**Question.** A rock-salt crystal has anions whose radius can breathe. How does c₁₂ − c₄₄ respond when one ingredient of the model is changed, and can such a change give the order c₁₂ > c₄₄ of AgCl?

**The result under comment.** Let s be the change of anion radius, G its stiffness, φ(r − s) the nearest-neighbour repulsion, r₀ the equilibrium distance and φ″ the curvature of φ at r₀, s = 0. Then

δc₁₁ = δc₁₂ = −2φ″² / [r₀(G + 6φ″)], δc₄₄ = 0,

where δ means "radius free to relax" minus "radius held fixed". The crystal is static and at zero pressure, φ″ > 0, and s enters no energy but the repulsion and the anion's self-energy.

**Comment 1, on "held fixed".** Here c₁₂ = c₄₄. A homogeneous strain η turns the squared length of a bond X into X² + 2Σηᵢⱼ XᵢXⱼ. The second strain derivative of a central pair energy is therefore proportional to XᵢXⱼXₖXₗ, which is X₁²X₂² for both c₁₂ and c₄₄. Every ion remains an inversion centre, so neither sublattices nor shells shift, and the simple shell model inherits the equality. Hence, with breathing, c₁₂ − c₄₄ = δc₁₂.

**Comment 2, on the missing linear term.** The repulsion alone pushes on the radius. The self-energy must have slope 6φ′(r₀) at s = 0 to balance it. What remains per ion pair is

½φ″ Σ(δrᵢ − s)² + ½Gs², summed over six bonds.

**Comment 3, on "couples to the dilatation".** To first order Σδrᵢ = 2r₀(e₁ + e₂ + e₃), with eⱼ the normal strains along the cube axes. Minimising gives s = φ″Σδrᵢ/(G + 6φ″) and an energy gain (φ″Σδrᵢ)²/[2(G + 6φ″)]. Division by the pair volume 2r₀³ and comparison with ½δc(e₁ + e₂ + e₃)² give the result. A shear e₁₂ changes the six bond lengths in second order, so s has no linear response and c₄₄ stays put.

**Comment 4, on the starting point.** Take r₀ = a/2 with a = 5.546 Å for AgCl (compiled value, Jana 2018). Assume φ″ = 2 eV/Å² and G = 8 eV/Å²; the sizes below belong to this model. Then c₁₂ − c₄₄ = −23.1 GPa.

**Change A: double G.**
Reasoning: a stiffer radius relaxes less, so the difference stays negative but shrinks. It does not halve, because 6φ″ in the denominator is unchanged.
Calculation: −16.5 GPa.

**Change B: double φ″, keeping G, r₀ and φ′(r₀).**
Reasoning: the numerator grows fourfold and the denominator less than twofold. The difference becomes more negative, by a factor between 2 and 4.
Calculation: −57.8 GPa, a factor of 2.50.

**Change C: let the cation breathe too, with the same stiffness G.**
Reasoning: the repulsion now depends on r − s₋ − s₊, where s₋ and s₊ are the two radius changes. The two stiffnesses act in series, as G₋G₊/(G₋ + G₊) = G/2. The combined radius is softer, so the difference becomes more negative.
Calculation: −28.9 GPa.

**Comment 5, on AgCl.** The compiled constants (Oses 2018) are c₁₂ = 36.2 GPa and c₄₄ = 6.21 GPa, taken here as zero-pressure values. Their difference is +30.0 GPa. Solving the result for the denominator gives

G + 6φ″ = −2φ″² / [r₀(c₁₂ − c₄₄)],

which is −15.4 eV/Å² for the assumed φ″. The sign is negative for any φ″. But G + 6φ″ is the curvature of the energy in s at fixed lattice, and a negative value puts the radius at a maximum. No stable choice of G and φ″ gives the order found in AgCl.

**Change D: freeze the mean radius and free the shape.**
Let the radius changes along the cube axes be s₁, s₂, s₃ with s₁ + s₂ + s₃ = 0 and self-energy ½K(s₁² + s₂² + s₃²). The charges are assumed not to feel the shape.
Reasoning: this coordinate ignores dilatation, so c₁₁ + 2c₁₂ is fixed. It softens the tetragonal strains, so c₁₁ − c₁₂ falls. Both hold together if c₁₁ falls and c₁₂ rises. The shape has no linear response to e₁₂, so c₄₄ is unchanged and the sign flips.
Calculation: the same minimisation gives

δc₁₂ = +2φ″² / [3r₀(K + 2φ″)], δc₁₁ = −2δc₁₂.

With an assumed K = 8 eV/Å², c₁₂ − c₄₄ = +12.8 GPa. Matching the AgCl difference at the assumed φ″ needs K = 1.14 eV/Å², which is positive, so the shape is stable at fixed lattice.

Change D is set against anion breathing in the figure, which shows c₁₂ − c₄₄ as a function of the stiffness, K for the shape and G for the radius, with φ″ = 2 eV/Å² and r₀ = 2.77 Å held fixed. The breathing curve stays below zero and the shape curve above it; both approach zero as the stiffness grows. Only the shape curve meets the AgCl difference, at K = 1.14 eV/Å².

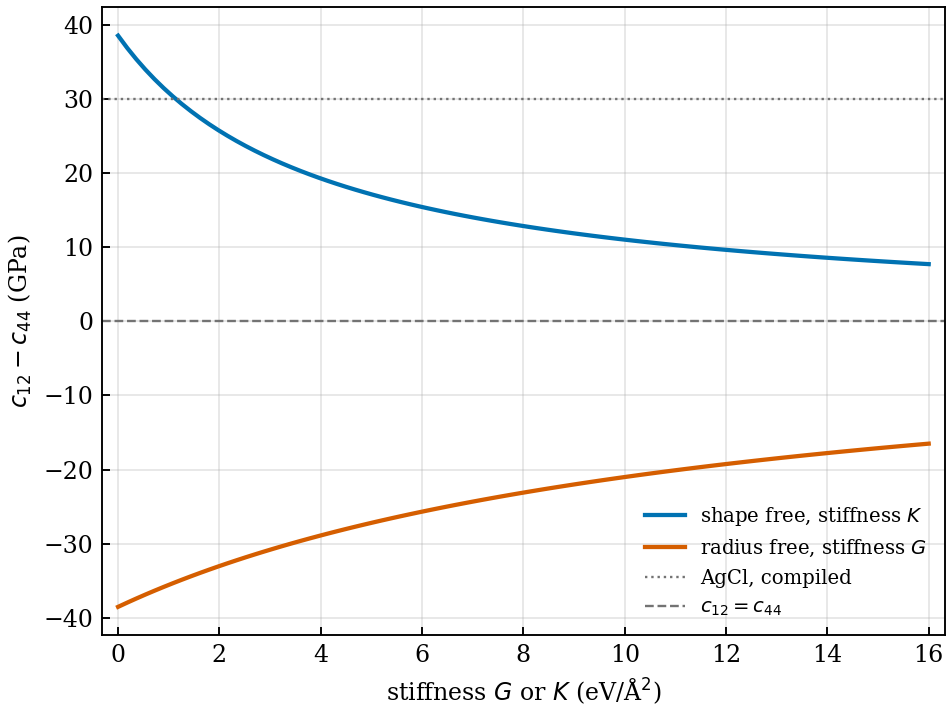

**Answer.** Changes A to C alter the size of a negative difference. Change D reverses its sign. AgCl is thus a counterexample to isotropic breathing added to central forces, while a deformable shape can supply its order c₁₂ > c₄₄.